\section*{The exponential wall: Macdonald functions of imaginary order}

\subsection*{Model and conventions}

A particle of mass $m$ moves along $x$ in the potential $V(x)=V_0e^{x/a}$, with $V_0>0$ and $a>0$. We use this as a model of an H$_2$ molecule meeting the repulsive wall of a Cu(111) surface. In the model the molecule is a point particle, the surface is flat and rigid, $x$ increases towards the metal, and the potential has no attractive part. Motion parallel to the surface then separates off, and $E>0$ denotes the energy of the normal motion. With the time factor $e^{-iEt/\hbar}$, a stationary state obeys
\begin{equation}
-\frac{\hbar^2}{2m}\psi''+V_0e^{x/a}\psi=E\psi .
\end{equation}
We define
\begin{equation}
k=\frac{\sqrt{2mE}}{\hbar},\quad \nu=2ka,\quad \beta=\frac{2a\sqrt{2mV_0}}{\hbar},\quad E_a=\frac{\hbar^2}{8ma^2},
\end{equation}
so that $E=E_a\nu^2$ and $V_0=E_a\beta^2$. The classical turning point, where $V=E$, is $x_t=2a\ln(\nu/\beta)$. In the variable $y=x/a$ the equation becomes
\begin{equation}\label{eq:y}
\frac{d^2\psi}{dy^2}+\frac{\nu^2}{4}\psi=\frac{\beta^2}{4}e^{y}\psi .
\end{equation}

For real $\nu$ and $z>0$ the Macdonald function of order $i\nu$ is defined by
\begin{equation}\label{eq:K}
K_{i\nu}(z)=\int_0^\infty e^{-z\cosh u}\cos\nu u\,du=\frac12\int_{-\infty}^{\infty}e^{-z\cosh u+i\nu u}\,du .
\end{equation}
It is real. A prime on $K$ means the derivative with respect to the argument $z$, and a prime on a wave function means $d/dx$. Complex powers of positive numbers are taken with the real logarithm.

\subsection*{The result}

\textbf{Open wall.} On the whole line, the solution that stays bounded as $x\to+\infty$ is, up to a constant factor,
\begin{equation}\label{eq:psi}
\psi(x)=K_{i\nu}\!\left(\beta e^{x/2a}\right).
\end{equation}
As $x\to-\infty$ it approaches a multiple of $e^{ikx}+re^{-ikx}$, an incident plus a reflected wave, with the reflection amplitude
\begin{equation}\label{eq:r}
r=\frac{\Gamma(i\nu)}{\Gamma(-i\nu)}\left(\frac{\beta}{2}\right)^{-2i\nu}.
\end{equation}

\textbf{Hard wall.} If a hard wall at $x=0$ confines the particle to $x>0$, the levels are $E=E_a\nu^2$, where $\nu$ runs over the positive roots of
\begin{equation}\label{eq:odd}
K_{i\nu}(\beta)=0 .
\end{equation}
Here $\beta$ is fixed by the potential and the unknown is the order.

\textbf{Symmetric well.} The potential $V_0e^{|x|/a}$ has these same levels as its odd states. It adds even states at the positive roots of
\begin{equation}\label{eq:even}
K'_{i\nu}(\beta)=0 .
\end{equation}

\subsection*{Two facts used by both routes}

\textbf{Uniqueness.} For $x>x_t$ the equation reads $\psi''=Q\psi$ with $Q=2m(V-E)/\hbar^2>0$. A real solution therefore satisfies
\begin{equation}
(\psi^2)''=2\psi'^2+2Q\psi^2\ge0 .
\end{equation}
Choose a solution with $\psi\psi'>0$ at some point beyond $x_t$. Its square is convex and has a positive slope there, so it grows without bound. Suppose we also find a nonzero solution $w$ that decays as $x\to+\infty$. These two span all solutions, and any combination that contains the growing one is neither bounded nor square integrable. Every admissible state is thus a multiple of $w$, and it is enough to construct one such $w$ by any method.

\textbf{Matching at the origin.} In both confined problems $V\ge V_0$ and the mean kinetic energy is positive. Every level therefore has $E>V_0$, so $\nu$ is real and can be taken larger than $\beta$. For $x>0$ the state is a multiple of $w$, and the hard wall requires $w(0)=0$.

The Hamiltonian of the symmetric well commutes with parity, so its eigenfunctions can be chosen odd or even. The potential is finite at the origin, so $\psi$ and $\psi'$ are continuous there. The odd function $\operatorname{sgn}(x)\,w(|x|)$ is continuous if $w(0)=0$, and the even function $w(|x|)$ has a continuous slope if $w'(0)=0$. The conditions are
\begin{equation}\label{eq:match}
w(0)=0\ \ \text{(hard wall, odd states)},\qquad w'(0)=0\ \ \text{(even states)}.
\end{equation}
They cannot hold at the same energy, because a solution with zero value and zero slope vanishes everywhere. The levels are therefore nondegenerate.

\subsection*{Route A: Bessel's equation and a real integral}

\textbf{A1. Change of variable.} Put $z=\beta e^{y/2}$, which maps the whole line onto $z>0$. Then $d/dy=(z/2)\,d/dz$ and $\beta^2e^y=z^2$. Multiplying \eqref{eq:y} by 4 gives
\begin{equation}\label{eq:bessel}
\left[\left(z\frac{d}{dz}\right)^2-z^2+\nu^2\right]\psi=0 .
\end{equation}
The modified Bessel equation of order $\mu$ has $-\mu^2$ in place of $+\nu^2$, so this is that equation with $\mu=i\nu$. The free region lies at $z\to0$, the turning point at $z=\nu$ and the origin of $x$ at $z=\beta$.

\textbf{A2. An integral solution.} The kernel $g(z,u)=e^{-z\cosh u}$ has the derivatives
\begin{equation}
(z\partial_z)^2g=(z^2\cosh^2u-z\cosh u)\,g,\qquad \partial_u^2g=(z^2\sinh^2u-z\cosh u)\,g .
\end{equation}
Since $\cosh^2u-\sinh^2u=1$, it obeys $[(z\partial_z)^2-z^2]g=\partial_u^2g$. Try $\psi=\int_0^\infty g\,f(u)\,du$ with a smooth weight $f$ that is bounded together with its first two derivatives. For $z$ in any closed bounded interval of positive numbers, $g$ and its derivatives are bounded by integrable functions of $u$, so we may differentiate under the integral. Two integrations by parts turn the left side of \eqref{eq:bessel} into
\begin{equation}
\int_0^\infty(\partial_u^2g+\nu^2g)f\,du=\Big[f\,\partial_ug-g\,\partial_uf\Big]_0^\infty+\int_0^\infty g\,(\partial_u^2f+\nu^2f)\,du .
\end{equation}
The last integral vanishes if $f$ is a combination of $\cos\nu u$ and $\sin\nu u$. The bracket vanishes at infinity. At $u=0$ we have $\partial_ug=0$, so the bracket vanishes there if $\partial_uf=0$. This selects $f=\cos\nu u$, and the solution is the function $K_{i\nu}(z)$ of \eqref{eq:K}.

\textbf{A3. Decay inside the wall.} From $\cosh u\ge1+u^2/2$ and $|\cos\nu u|\le1$ we get
\begin{equation}\label{eq:bound}
|K_{i\nu}(z)|\le e^{-z}\int_0^\infty e^{-zu^2/2}\,du=\sqrt{\frac{\pi}{2z}}\,e^{-z}.
\end{equation}
Because $z$ grows exponentially with $x$, this solution decays and is square integrable towards $x\to+\infty$.

\textbf{A4. The free region.} Setting $z=0$ in \eqref{eq:K} leaves an integral that does not converge, so we first integrate by parts and then substitute $p=z\cosh u$:
\begin{equation}
K_{i\nu}(z)=\frac z\nu\int_0^\infty e^{-z\cosh u}\sinh u\,\sin\nu u\,du=\frac1\nu\int_z^\infty e^{-p}\sin\!\left(\nu\operatorname{arcosh}\frac pz\right)dp .
\end{equation}
For $p\ge z$,
\begin{equation}
\operatorname{arcosh}\frac pz=\ln\frac{2p}{z}+\ln\frac{1+\sqrt{1-z^2/p^2}}{2},
\end{equation}
and the last term tends to zero as $z\to0$ at fixed $p$. Dropping it changes the integrand by at most $2e^{-p}$, so by dominated convergence the change in the integral tends to zero. Extending the lower limit to zero changes the integral by at most $z$. We write the sine as the imaginary part of $(2p/z)^{i\nu}$ and use Euler's integral $\int_0^\infty e^{-p}p^{i\nu}dp=\Gamma(1+i\nu)$ to find
\begin{equation}
K_{i\nu}(z)=\frac1\nu\operatorname{Im}\left[\Gamma(1+i\nu)\left(\frac z2\right)^{-i\nu}\right]+o(1),
\end{equation}
where $o(1)$ stands for a term that vanishes as $z\to0$.

\textbf{A5. Reflection amplitude.} Use $\Gamma(1+i\nu)=i\nu\,\Gamma(i\nu)$, the fact that $\Gamma(-i\nu)$ is the complex conjugate of $\Gamma(i\nu)$, and $(z/2)^{\pm i\nu}=(\beta/2)^{\pm i\nu}e^{\pm ikx}$. Then
\begin{equation}\label{eq:waves}
K_{i\nu}=\frac12\Gamma(-i\nu)\left(\frac\beta2\right)^{i\nu}e^{ikx}+\frac12\Gamma(i\nu)\left(\frac\beta2\right)^{-i\nu}e^{-ikx}+o(1).
\end{equation}
The gamma function has no zeros, so this solution is not identically zero. With \eqref{eq:bound} it qualifies as $w$, which proves \eqref{eq:psi}. The coefficient of $e^{-ikx}$ divided by that of $e^{ikx}$ is \eqref{eq:r}.

\textbf{A6. Levels.} At the origin $z=\beta$ and $dz/dx=\beta/2a$, so
\begin{equation}
w(0)=K_{i\nu}(\beta),\qquad w'(0)=\frac{\beta}{2a}K'_{i\nu}(\beta).
\end{equation}
The conditions \eqref{eq:match} become \eqref{eq:odd} and \eqref{eq:even}.

\subsection*{Route B: a difference equation and its poles}

\textbf{B1. Transform.} We start again from \eqref{eq:y} and introduce the two-sided Laplace transform
\begin{equation}\label{eq:laplace}
\Phi(s)=\int_{-\infty}^{\infty}\psi\,e^{sy}\,dy,\qquad \operatorname{Re}s>0 .
\end{equation}
To find a candidate, suppose that $\psi$ and its slope are bounded on the left and fall faster than every exponential on the right. Two integrations by parts then replace $d^2/dy^2$ by $s^2$, while the factor $e^y$ shifts $s$ by one. The differential equation becomes a first-order difference equation,
\begin{equation}\label{eq:diff}
\left(s^2+\frac{\nu^2}{4}\right)\Phi(s)=\frac{\beta^2}{4}\,\Phi(s+1).
\end{equation}

\textbf{B2. Solution.} The factor on the left is $(s+i\nu/2)(s-i\nu/2)$. By the recurrence $\Gamma(s+1)=s\Gamma(s)$, each linear factor is produced by one gamma function, and a power takes care of $\beta^2/4$:
\begin{equation}\label{eq:Phi}
\Phi(s)=\frac12\left(\frac\beta2\right)^{-2s}\Gamma\!\left(s+\frac{i\nu}{2}\right)\Gamma\!\left(s-\frac{i\nu}{2}\right).
\end{equation}
Any function of period one could replace the factor $1/2$ in a solution of \eqref{eq:diff}. We take the constant and verify directly that it gives the decaying state.

The poles of \eqref{eq:Phi} lie at $s=-n\pm i\nu/2$ with $n=0,1,2,\dots$, and they are simple because $\nu>0$. On a vertical line $s=c+i\tau$, Stirling's formula gives
\begin{equation}\label{eq:stirling}
|\Phi(c+i\tau)|=O\!\left(|\tau|^{2c-1}e^{-\pi|\tau|}\right),\qquad|\tau|\to\infty ,
\end{equation}
uniformly for $c$ in a bounded interval.

\textbf{B3. Inversion and verification.} Define
\begin{equation}\label{eq:w}
w=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}\Phi(s)\,e^{-sy}\,ds,\qquad c>0 .
\end{equation}
By \eqref{eq:stirling} the integral converges absolutely and may be differentiated with respect to $y$ under the integral sign. The same estimate removes the horizontal segments when the line is moved sideways. There are no poles with $\operatorname{Re}s>0$, so by Cauchy's theorem $w$ does not depend on $c$. Using \eqref{eq:diff},
\begin{equation}
\frac{d^2w}{dy^2}+\frac{\nu^2}{4}w=\frac{\beta^2}{4}\,\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}\Phi(s+1)\,e^{-sy}\,ds=\frac{\beta^2}{4}e^yw .
\end{equation}
In the last step we renamed $s+1$ as $s$ and moved the line from $c+1$ back to $c$. Thus $w$ solves \eqref{eq:y}. Taking absolute values in \eqref{eq:w} gives $|w|\le M(c)\,e^{-cy}$ with a finite $M(c)$ for every $c>0$. So $w$ falls faster than every exponential inside the wall.

\textbf{B4. Residues.} Abbreviate $z=\beta e^{y/2}$, so that $(\beta/2)^{-2s}e^{-sy}=(z/2)^{-2s}$. Write $(b)_n=b(b+1)\cdots(b+n-1)$, with $(b)_0=1$. The gamma function has the residue $(-1)^n/n!$ at $-n$, and its recurrence gives $\Gamma(i\nu-n)=(-1)^n\Gamma(i\nu)/(1-i\nu)_n$. Hence
\begin{equation}\label{eq:res}
\operatorname*{Res}_{s=-n+i\nu/2}\Phi(s)e^{-sy}=\frac{\Gamma(i\nu)}{2}\,\frac{(z/2)^{2n-i\nu}}{n!\,(1-i\nu)_n},
\end{equation}
and the pole at $-n-i\nu/2$ contributes the complex conjugate.

Move the line of integration left to $\operatorname{Re}s=1/2-N$, with $N$ a positive integer. By the residue theorem, $w$ is the sum of the residues with $n<N$ plus the integral $R_N$ along the new line. On that line the recurrence expresses each gamma function as its value at real part $1/2$ divided by $N$ factors, whose moduli are at least $1/2,3/2,\dots,N-1/2$. Therefore
\begin{equation}\label{eq:rem}
|R_N|\le C\,\frac{(z/2)^{2N-1}}{[(1/2)_N]^2},\qquad
C=\frac{1}{4\pi}\int_{-\infty}^{\infty}\left|\Gamma\!\left(\tfrac12+i\tau+\tfrac{i\nu}{2}\right)\Gamma\!\left(\tfrac12+i\tau-\tfrac{i\nu}{2}\right)\right|d\tau .
\end{equation}

\textbf{B5. Reflection amplitude.} Take $N=1$. The remainder is at most $2Cz$ and vanishes as $x\to-\infty$, which leaves the two poles on the imaginary axis. At $s=-i\nu/2$ the factor $e^{-sy}$ is the incident wave $e^{ikx}$, and at $s=i\nu/2$ it is the reflected wave $e^{-ikx}$. Neither residue is zero, so $w$ is the nonzero decaying solution required by uniqueness. The reflection amplitude is the ratio of the residues,
\begin{equation}
r=\frac{\operatorname{Res}_{s=i\nu/2}\Phi}{\operatorname{Res}_{s=-i\nu/2}\Phi}=\frac{\Gamma(i\nu)\,(\beta/2)^{-i\nu}}{\Gamma(-i\nu)\,(\beta/2)^{i\nu}},
\end{equation}
which is \eqref{eq:r}.

\textbf{B6. Levels.} At fixed $z$ the bound \eqref{eq:rem} tends to zero as $N\to\infty$. The residues thus sum to a series for $w$ that converges at every $x$:
\begin{equation}\label{eq:series}
w=\operatorname{Re}\left[\Gamma(i\nu)\sum_{n=0}^\infty\frac{(z/2)^{2n-i\nu}}{n!\,(1-i\nu)_n}\right].
\end{equation}
By \eqref{eq:match}, the hard-wall and odd levels are the zeros in $\nu$ of this series at $z=\beta$. Differentiating with respect to $y$ multiplies the $n$th term by $n-i\nu/2$, and the zeros of the resulting series at $z=\beta$ are the even levels.

\textbf{B7. Identification.} It remains to show that $w$ is the function defined in \eqref{eq:K}. For $\operatorname{Re}s>0$, write the two gamma functions in \eqref{eq:Phi} as Euler integrals over $p$ and $q$. Substitute $p=(z/2)e^u$ and $q=(z/2)e^{-u}$, for which $p+q=z\cosh u$ and $dp\,dq/(pq)=2\,du\,dz/z$. The double integral converges absolutely, and
\begin{equation}
\int_0^\infty\!\!\int_0^\infty e^{-p-q}(pq)^s\left(\frac pq\right)^{i\nu/2}\frac{dp\,dq}{pq}=4\int_0^\infty K_{i\nu}(z)\left(\frac z2\right)^{2s}\frac{dz}{z}.
\end{equation}
With $z=\beta e^{y/2}$ and $dz/z=dy/2$, this says that \eqref{eq:Phi} is the transform \eqref{eq:laplace} of $K_{i\nu}(\beta e^{y/2})$. On the line $\operatorname{Re}s=c$ that transform is a Fourier transform of the continuous, integrable function $e^{cy}K_{i\nu}(\beta e^{y/2})$, and it is itself integrable by \eqref{eq:stirling}. The Fourier inversion theorem gives $w=K_{i\nu}(\beta e^{y/2})$. This proves \eqref{eq:psi} and turns the conditions of B6 into \eqref{eq:odd} and \eqref{eq:even}.

\subsection*{What each route assumes}

\textbf{Both routes} assume nonrelativistic motion in one dimension, $V_0>0$, $a>0$ and $E>0$. The potential is a single exponential on the whole line for the open wall, and on the half-line $x>0$ for the hard wall and for the right half of the symmetric well. Both use the uniqueness argument, the matching conditions \eqref{eq:match}, the definition \eqref{eq:K}, and Euler's integral and recurrence for the gamma function. Neither restricts the size of $\nu$ or $\beta$.

\textbf{Route A} rests on the fact that one substitution turns $d/dy$ into a multiple of $z\,d/dz$ and the potential into a multiple of $z^2$. Its tools are integration by parts, differentiation under the integral and dominated convergence, all along the real axis. It needs $\nu$ real, to bound the sine and cosine by one, and nonzero, to divide by $\nu$ in A4. It takes the wave function first and extracts $r$ from its limit, and it supplies the decay bound \eqref{eq:bound}.

\textbf{Route B} rests on the fact that multiplication by an exponential shifts the transform variable. Its tools are the continuation of the gamma function with its poles, Stirling's formula, the residue theorem and Fourier inversion. It needs $\nu\neq0$ to keep the two rows of poles apart. The behaviour supposed in B1 and the choice of periodic factor in B2 are not extra premises, because B3 and B5 verify the candidate and uniqueness excludes any other. This route obtains $r$ before the wave function is identified, makes no use of Bessel's equation, and supplies the series \eqref{eq:series} with the error bound \eqref{eq:rem}.

\subsection*{The model of H$_2$ at a Cu(111) wall}

The two gamma functions in \eqref{eq:r} are complex conjugates, so $|r|=1$ and the wall reflects the whole incident flux. The recurrence of the gamma function gives
\begin{equation}
r=-e^{2i\delta},\qquad\delta=\arg\Gamma(1+i\nu)-\nu\ln\frac\beta2 ,
\end{equation}
where the argument is continued from zero at $\nu=0$. For a packet narrow in $k$, with group velocity $v=\hbar k/m$, stationary phase puts the incident packet at $x=vt$ and the reflected one at $x=2\,d\delta/dk-vt$. These lines meet at the position of an equivalent mirror,
\begin{equation}
x_m=\frac{d\delta}{dk}=2a\left[\operatorname{Re}\Psi(1+i\nu)-\ln\frac\beta2\right],
\end{equation}
where $\Psi$ is the logarithmic derivative of $\Gamma$. As $E\to0$, $x_m$ tends to $-2a[\gamma+\ln(\beta/2)]$, with $\gamma=-\Psi(1)$ Euler's constant. As $\nu\to\infty$, Stirling's formula gives $\operatorname{Re}\Psi(1+i\nu)-\ln\nu\to0$, so $x_m-x_t\to2a\ln2$.

We take $m=2.016$ amu for H$_2$, an assumed decay length $a=0.5$~\AA{} and an assumed strength $V_0=10$ meV. The numbers below therefore belong to the model and are not properties of copper. The scales are $E_a=1.04$ meV and $\beta=3.11$.

\begin{center}
\begin{tabular}{ccccc}
$E$ (meV) & $\nu$ & $\delta$ (rad) & $x_t$ (\AA) & $x_m$ (\AA)\\ \hline
1 & 0.982 & −0.735 & -1.151 & -0.360\\
5 & 2.20 & −0.688 & -0.347 & 0.364\\
100 & 9.82 & 9.07 & 1.151 & 1.845
\end{tabular}
\end{center}

The mirror position tends to -1.017~\AA{} at zero energy. At 100 meV it lies 0.694~\AA{} beyond the turning point, against the limit $2a\ln2=0.693$~\AA.

Compared with the classical turning point $x_t$, the mirror position $x_m$ lies deeper in the wall at every energy in the plot, drawn for H$_2$ with $a=0.5$~\AA{} and $V_0=10$ meV. Above $E_a=1.04$ meV, where $\nu=1$, the mirror position quickly approaches $x_t+2a\ln2$. Below $E_a$ it levels off towards its zero-energy limit, while the turning point keeps receding from the wall as the logarithm of $E$.

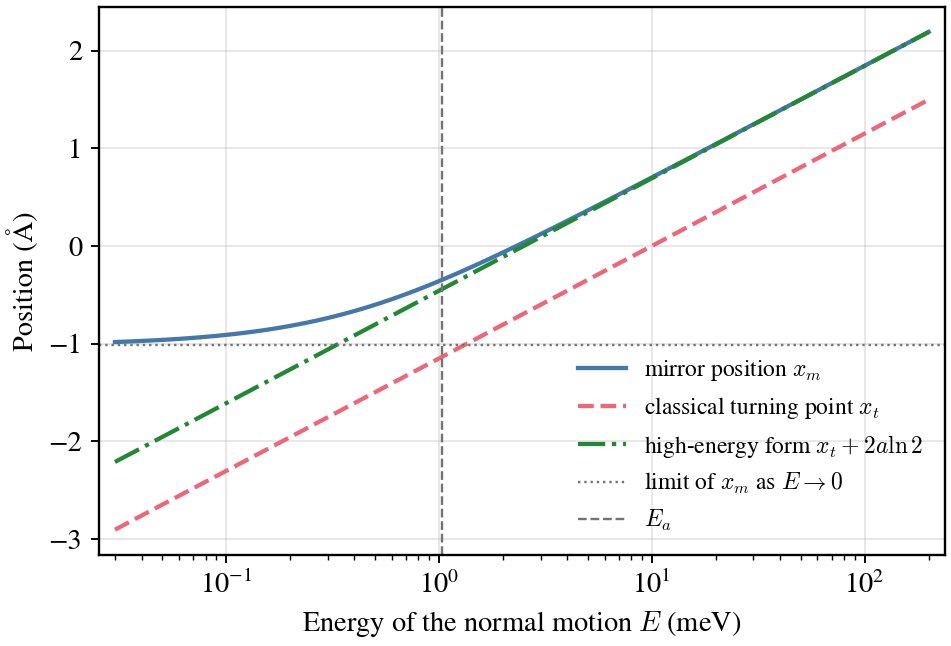

With the same parameters, \eqref{eq:odd} and \eqref{eq:even} give the four lowest levels of the symmetric well:

\begin{center}
\begin{tabular}{cccc}
parity & condition & $\nu$ & $E$ (meV)\\ \hline
even & $K'_{i\nu}(\beta)=0$ & 4.371 & 19.8\\
odd & $K_{i\nu}(\beta)=0$ & 5.890 & 36.0\\
even & $K'_{i\nu}(\beta)=0$ & 7.024 & 51.2\\
odd & $K_{i\nu}(\beta)=0$ & 8.057 & 67.3
\end{tabular}
\end{center}

A hard wall at the origin keeps the odd rows and removes the even ones, which raises the lowest level from 19.8 meV to 36.0 meV.